## Centroid sum rule for a core line and its satellites

**Conventions.** A system of $N$ electrons has the Hamiltonian $H$ and the normalised initial state $|\Phi\rangle$ with energy $E_N=\langle\Phi|H|\Phi\rangle$. The core spin-orbital $c$ is filled in $|\Phi\rangle$, and $a_c$ removes its electron. Decay of the core hole is left out: the final states $|s\rangle$, of energy $E_s$, are the eigenstates of $H$ restricted to the $(N-1)$-electron states with $c$ empty. Their binding energies are
$$B_s=E_s-E_N ,$$
measured from the vacuum level unless stated otherwise. The main line $s=0$ is the lowest of these states, and the states $s>0$ are its intrinsic satellites. A sum over $s$ includes an integral over shake-off continua.

In the sudden limit the photoelectron does not interact with the system it leaves, and the dipole matrix element from $c$ to the continuum is the same for every $s$. With this common factor divided out, the intensities are
$$I_s=|\langle s|a_c|\Phi\rangle|^2 .$$

### Problem 1. The centroid as an expectation value

Show that the intensities add up to 1, and express the mean binding energy $\bar B=\sum_s I_sB_s$ without the final states.

**Solution.** The state $a_c|\Phi\rangle$ has $N-1$ electrons and an empty $c$, so it lies in the space spanned by the $|s\rangle$. Completeness gives
$$\sum_s I_s=\langle\Phi|a_c^\dagger a_c|\Phi\rangle=1,$$
because $c$ is filled in $|\Phi\rangle$. Weighting each term with $E_s$ gives
$$\sum_s I_sE_s=\sum_s\langle\Phi|a_c^\dagger|s\rangle E_s\langle s|a_c|\Phi\rangle=\langle\Phi|a_c^\dagger Ha_c|\Phi\rangle .$$
The restriction of $H$ to an empty $c$ does not change this expectation value, since $c$ is empty on both sides. Subtracting $E_N$ yields
$$\bar B=\langle\Phi|a_c^\dagger Ha_c|\Phi\rangle-\langle\Phi|H|\Phi\rangle .$$
The centroid is thus the energy needed to remove the core electron while all other electrons keep their initial state.

### Problem 2. The frozen-orbital value

Let $|\Phi\rangle$ be a Hartree–Fock determinant. Show that $\bar B=-\varepsilon_c$, where $\varepsilon_c$ is the orbital energy of $c$.

**Solution.** With one-electron energies $h_i$, Coulomb integrals $J_{ij}$ and exchange integrals $K_{ij}$ between spin-orbitals, a determinant has the energy
$$E=\sum_i h_i+\tfrac12\sum_{i,j}(J_{ij}-K_{ij}),$$
where the sums run over filled spin-orbitals. The state $a_c|\Phi\rangle$ is the determinant of the same orbitals without $c$. Its energy lacks $h_c$ and every pair term that contains $c$. Each pair occurs twice in the double sum, which cancels the factor $\tfrac12$, and $J_{cc}=K_{cc}$. Therefore
$$\bar B=-h_c-\sum_j(J_{cj}-K_{cj})=-\varepsilon_c .$$
This is the Koopmans value. It belongs to the centroid of the whole intrinsic spectrum.

### Problem 3. Relaxation energy and first moment

Define the relaxation energy of the main line as $E_R=-\varepsilon_c-B_0$. Express it through the satellites, and find what happens if the spectrum is cut off at some binding energy.

**Solution.** Since $\sum_sI_s=1$, subtracting $B_0$ from the centroid gives
$$E_R=\sum_s I_s(B_s-B_0)=\sum_{s>0}I_s(B_s-B_0)\ge0 .$$
The main line adds nothing to the numerator of this moment, but it does count in the normalisation. With areas $\rho_s=I_s/I_0$ relative to the main line,
$$E_R=\frac{\sum_{s>0}\rho_s(B_s-B_0)}{1+\sum_{s>0}\rho_s}.$$
If the satellites alone are normalised to 1, their mean distance from the main line is $\Delta_{\rm sat}=E_R/(1-I_0)$, which exceeds $E_R$ when $E_R>0$ and $0<I_0<1$.

Now let a window hold the main line and all states up to a cut-off. It contains the fraction $p$ of the intensity, with centroid $m_{\rm in}$; the rest has centroid $m_{\rm out}\ge m_{\rm in}$. Then
$$\bar B=p\,m_{\rm in}+(1-p)\,m_{\rm out}\ge m_{\rm in},$$
so the windowed moment $m_{\rm in}-B_0$ is a lower bound to $E_R$.

### Problem 4. Intrinsic plasmon satellites

In a model metal the plasmons carry the whole response to the core hole. They share one energy $\hbar\omega$, and the hole couples linearly to one normalised combination of them, with operator $b$ and real coupling $g$. Relative to $E_N$, the Hamiltonian with the hole present is
$$H_h=-\varepsilon_c+\hbar\omega\,b^\dagger b+g(b+b^\dagger).$$
Before emission the plasmons are in their ground state $|0\rangle$, with $b|0\rangle=0$. Find the spectrum and verify the sum rule.

**Solution.** Put $d=b+g/\hbar\omega$, which obeys the same commutation relation as $b$. Completing the square gives
$$H_h=-\varepsilon_c-a\hbar\omega+\hbar\omega\,d^\dagger d,\qquad a=\left(\frac{g}{\hbar\omega}\right)^2 .$$
The lines therefore lie at
$$B_n=-\varepsilon_c-a\hbar\omega+n\hbar\omega,\qquad n=0,1,2,\dots$$
The initial state satisfies $d|0\rangle=(g/\hbar\omega)|0\rangle$. It is a coherent state of the shifted oscillator, and its weights are
$$I_n=e^{-a}\frac{a^n}{n!}.$$
The mean of this Poisson distribution is $a$, so the first moment about the main line is
$$\sum_n I_n\,n\hbar\omega=a\hbar\omega .$$
This equals the shift $-\varepsilon_c-B_0$ read from the line positions. The centroid stays at $-\varepsilon_c$ for every coupling strength, in agreement with $\langle0|H_h|0\rangle=-\varepsilon_c$.

How many satellites must a window include for its first moment to come close to the relaxation energy? The plot shows this moment in units of $\hbar\omega$ against $a$, for windows that hold the main line and the satellites up to $n=1$, 2 or 4, together with the full sum. At weak coupling the first satellite nearly suffices, whereas at stronger coupling each window falls further below the full sum and more satellites are needed.

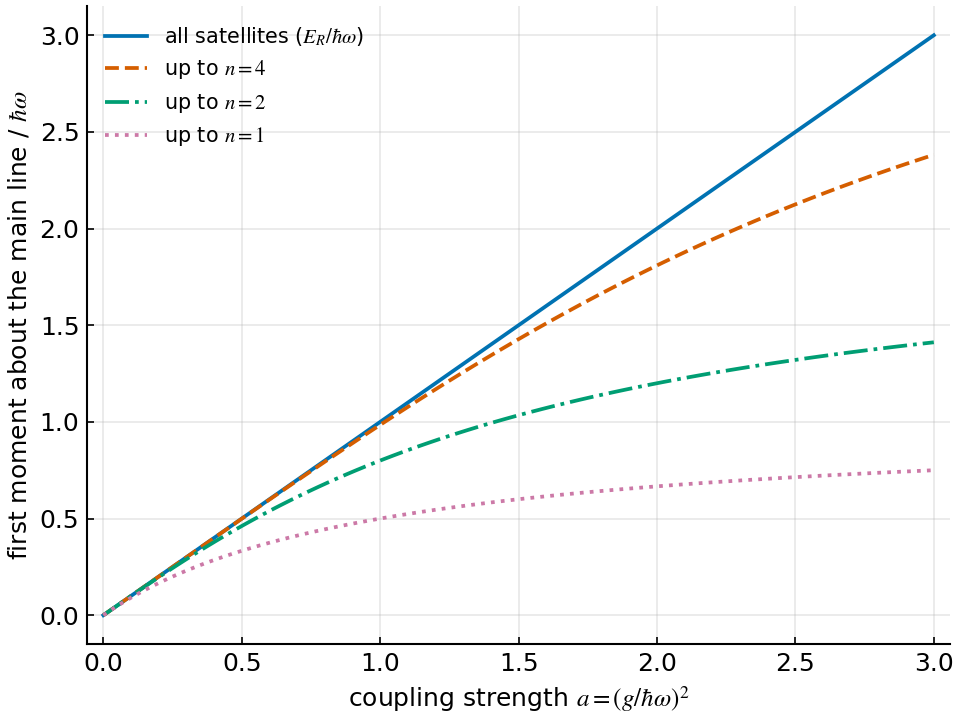

### Problem 5. Removing the extrinsic plasmons

Photoelectrons also excite plasmons on their way out. Assume emission along the surface normal from atoms spread uniformly in depth $z$, straight paths, a mean free path $\ell$ for plasmon creation, and a mean free path $\ell'$ for all other events, which remove electrons from the peaks. Extrinsic and intrinsic excitation are independent, without interference, and both create quanta $\hbar\omega$. Find $a$ from the areas $r_1$ and $r_2$ of the first two plasmon peaks relative to the main line.

**Solution.** The number of extrinsic plasmons created along $z$ is Poisson distributed with mean $z/\ell$. The intensity with $k$ extrinsic losses is proportional to
$$\int_0^\infty e^{-z/\ell'}e^{-z/\ell}\frac{(z/\ell)^k}{k!}\,dz=\ell\,\beta^{k+1},\qquad \beta=\frac{\ell'}{\ell+\ell'} .$$
Relative to no loss, this is $\beta^k$. The peak with $n$ quanta collects every division into $m$ intrinsic and $n-m$ extrinsic ones:
$$r_n=\sum_{m=0}^{n}\beta^{\,n-m}\frac{a^m}{m!}.$$
Hence $r_1=\beta+a$ and $r_2=\beta^2+\beta a+a^2/2$. The combination $2r_2-r_1^2$ equals $\beta^2$, so
$$\beta=\sqrt{2r_2-r_1^2},\qquad a=r_1-\beta .$$
The next peak then follows without a new parameter: $r_3=\beta r_2+a^3/6$.

The extrinsic losses have the normalised weights $(1-\beta)\beta^k$ and the mean $\beta/(1-\beta)$. Means of independent numbers add, so the first moment of the uncorrected spectrum about the main line is
$$M_{\rm raw}=\hbar\omega\left(a+\frac{\beta}{1-\beta}\right).$$
The second term is no part of the relaxation energy.

### Problem 6. Al 2p in aluminium

Apply the model to one spin–orbit component of the Al 2p line at an aluminium (100) surface. The assumed plasmon energy is 15 eV, and the assumed main-line binding energy is 73 eV from the Fermi level. Made-up readings for the exercise are $r_1=$ 0.85 and $r_2=$ 0.60, each with an independent standard uncertainty of 0.01. The work function of the (100) face is 4.31 eV (compiled value, Tran 2019). Find the relaxation energy and the frozen-orbital value.

**Solution.** Problem 5 gives $\beta=$ 0.691 and $a=$ 0.159. The relaxation energy is
$$E_R=a\hbar\omega=\hbar\omega\left(r_1-\sqrt{2r_2-r_1^2}\right),$$
which is 2.38 eV. Its derivatives with respect to the readings are
$$\frac{\partial E_R}{\partial r_1}=\hbar\omega\left(1+\frac{r_1}{\beta}\right),\qquad \frac{\partial E_R}{\partial r_2}=-\frac{\hbar\omega}{\beta}.$$
With $\delta r$ the uncertainty of each reading, linear propagation yields
$$\delta E_R=\hbar\omega\,\delta r\sqrt{\left(1+\frac{r_1}{\beta}\right)^2+\frac1{\beta^2}},$$
or 0.40 eV, with $\hbar\omega$ held fixed.

The centroid of the main line and its intrinsic satellites lies at $B_0+E_R$, which is 75.4 eV from the Fermi level. Adding the work function moves the zero to the vacuum level outside the (100) face and gives $-\varepsilon_c=$ 79.7 eV. The change of zero shifts all lines equally and cancels from $E_R$.

The other moments of the same spectrum show what the normalisation and the loss correction do:

| Moment about the main line | Formula | Value (eV) |
|---|---|---|
| All intrinsic states, main line included | $a\hbar\omega$ | 2.38 |
| Main line and first intrinsic satellite | $a\hbar\omega/(1+a)$ | 2.06 |
| Intrinsic satellites alone | $a\hbar\omega/(1-e^{-a})$ | 16.2 |
| Spectrum with extrinsic losses | $M_{\rm raw}$ | 35.9 |

The first row is the relaxation energy. The second is a lower bound to it, as Problem 3 requires. The third is larger because the main line, with the intrinsic weight $e^{-a}=$ 0.853, is missing from its normalisation. The fourth also contains the energy lost during transport.

The readings further fix the third peak at $r_3=$ 0.415. Within the premises of the model, the sum rule turns two peak areas and one peak spacing into the relaxation energy of the core line.